Small-signal impedance and active band of an electrothermal threshold switch

A threshold switch whose resistance falls on heating can return signal power to its circuit. The task is to find its impedance at a bias point and the frequencies at which the real part is negative, called the active band here.

1. Model and conventions

The device is a model of a VO₂ nanogap biased on its insulating side. It has one temperature T, a resistance R(T), a constant thermal resistance Rth to a base at T₀, and a constant heat capacity C. Electrical capacitance and inductance are left out. An ideal current source sets the bias. The equations are

V = I R(T)
C dT/dt = I² R(T) − (T − T₀)/Rth

Current and voltage are counted so that positive IV is absorbed power. Small signals i, v and θ are added to I, V and T. They vary as exp(jωt), with j² = −1 and ω ≥ 0. Write R′ = dR/dT at the bias point and define

τ = Rth C
a = Rth I² R′

Here R′ < 0, so a < 0. For a sinusoidal current of peak amplitude |i|, the mean absorbed signal power is ½|i|² Re Z. A negative Re Z therefore means that the device delivers signal power.

2. Wrong attempt (contains an error; do not use its result)

The voltage equation gives

v = R i + I R′ θ

The Joule power is R I², so its change is taken as 2IR i. The heat equation becomes

jωC θ = 2IR i − θ/Rth

Multiplying by Rth gives

θ = 2IR Rth i/(1 + jωτ)

Insertion into the voltage equation gives the wrong impedance

Z_w = R [1 + 2a/(1 + jωτ)] = R (1 + 2a + jωτ)/(1 + jωτ)

Its real part is

Re Z_w = R (1 + 2a + ω²τ²)/(1 + ω²τ²)

The wrong conclusion is that the device is active for a < −1/2, in the band ωτ < √(−1 − 2a).

3. The symptom

At ω = 0 the impedance must equal the slope dV/dI of the static curve, because a vanishingly slow signal moves the device along that curve. The slope follows without any linearised heat equation. In the steady state I²R = (T − T₀)/Rth, so with ΔT = T − T₀

V = √(R ΔT/Rth)
I = √(ΔT/(Rth R))

Logarithmic derivatives with respect to T are

V′/V = ½ (1/ΔT + R′/R)
I′/I = ½ (1/ΔT − R′/R)

Since Rth I² = ΔT/R in the steady state, a = ΔT R′/R. Dividing the two lines and using V/I = R gives

dV/dI = R (1 + a)/(1 − a)

The wrong attempt gives R(1 + 2a) instead. At a = −1 the static slope is zero, while the wrong impedance is −R.

A check at weak heating misses the fault. Expanded to first order in a, the static slope is also R(1 + 2a). The disagreement starts at order a².

4. The faulty line

The fault is in the line

jωC θ = 2IR i − θ/Rth   (wrong)

The power I²R(T) depends on both current and temperature. Its full first-order change is

δP = 2IR i + I² R′ θ

The attempt kept the temperature dependence of R in the voltage equation but dropped it from the power.

5. Mended derivation

With both terms, the heat equation is

jωC θ = 2IR i + I² R′ θ − θ/Rth

Multiply by Rth and collect θ:

(1 − a + jωτ) θ = 2IR Rth i

Insert θ into v = R i + I R′ θ. The product I R′ · 2IR Rth equals 2aR, so

Z = R [1 + 2a/(1 − a + jωτ)]
Z = R (1 + a + jωτ)/(1 − a + jωτ)

At ω = 0 this is the static slope found in section 3. Multiplying numerator and denominator by 1 − a − jωτ gives the real part

Re Z = R (1 − a² + ω²τ²)/[(1 − a)² + ω²τ²]

The denominator is positive. For a < −1 the active band is therefore

ωτ < √(a² − 1)

For −1 ≤ a < 0 there is no frequency with Re Z < 0.

The bias source matters. At fixed current, i = 0 and a temperature disturbance varies as exp[−(1 − a)t/τ], which decays for a < 0. At fixed voltage, v = 0 gives i = −I R′ θ/R, and the disturbance varies as exp[−(1 + a)t/τ]. This grows for a < −1, so an operating point with a < −1 is unstable at fixed voltage.

6. Size of the error in the nanogap model

The base is at 290 K and the gap is biased to 335 K. The insulating branch is assumed to end at 340 K, so the bias point lies on it. Along this branch the resistance is assumed to follow exp[E/(k_B T)], with k_B the Boltzmann constant and an assumed activation energy E = 0.3 eV. The other assumed parameters are R = 20000 Ω at the bias point, Rth = 10⁶ K/W and τ = 10 ns. The numerical results below belong to this model.

The steady heat balance gives a bias current of 4.74 × 10⁻⁵ A and a voltage of 0.949 V. The activated law gives R′/R = −E/(k_B T²), hence

a = −(T − T₀) E/(k_B T²) = −1.40

This is below −1, so an active band exists. The two calculations compare as follows.

Impedance at zero frequency:
  wrong: −3.58 × 10⁴ Ω
  correct: −3310 Ω

Upper edge of the active band, f = ω/(2π):
  wrong: 21.3 MHz
  correct: 15.5 MHz

Real part at 18 MHz:
  wrong: −4500 Ω
  correct: 941 Ω

The slip multiplies the negative resistance at zero frequency by 10.8 and the band edge by 1.37. At 18 MHz it even gets the sign wrong: the device absorbs signal power where the wrong formula predicts delivery.

At which frequencies does the device deliver signal power, and how far does the wrong formula misplace them? The plot shows the real part of both impedances against frequency at the bias point, with a = −1.40, R = 20000 Ω and τ = 10 ns held fixed. The correct curve rises through zero at 15.5 MHz, while the wrong one starts far lower and reaches zero only at 21.3 MHz.

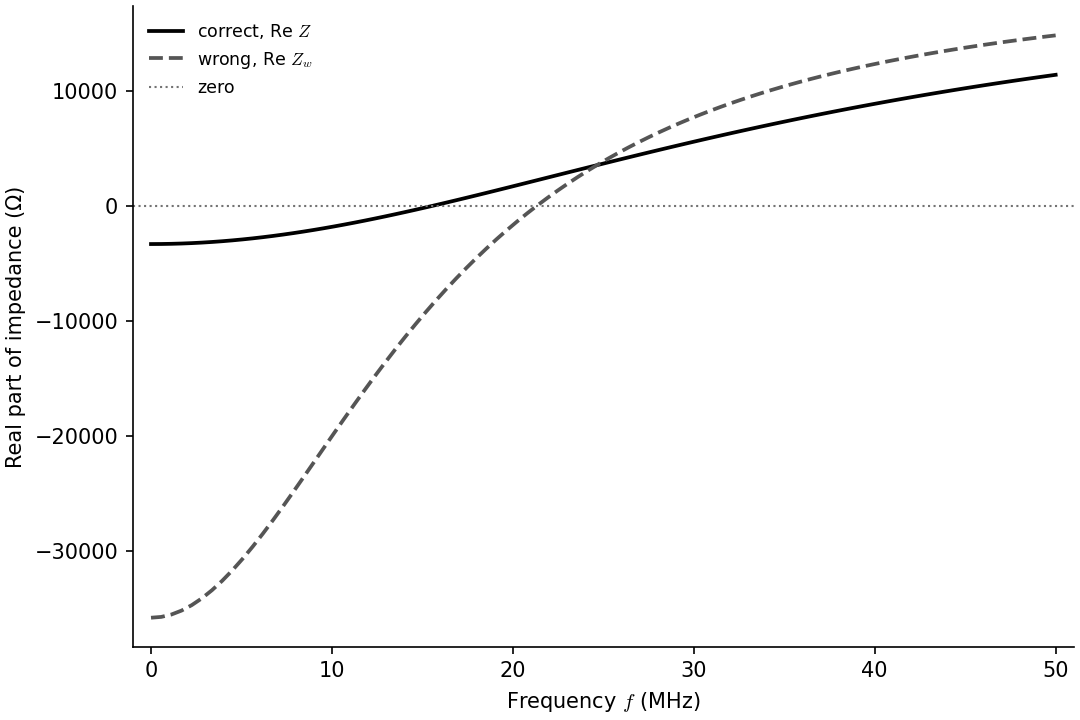

The onset moves too. As the bias temperature rises from T₀, the wrong criterion a = −1/2 is met at 303 K. The true onset a = −1, where the static voltage has its maximum, comes at 319 K.

For a general R(T), the sign of the error in the band edge depends on a. The squares of the correct and wrong edges, in units of 1/τ², differ by

(a² − 1) − (−1 − 2a) = a(a + 2)

For −2 < a < −1, which includes this bias point, the wrong band is too wide. At a = −2 the two edges coincide, although the impedances do not. For a < −2 the wrong band is too narrow. Agreement of the band edge at a single bias point therefore does not validate the impedance; the zero-frequency slope at a = −2 still exposes the slip, with −3R in place of −R/3.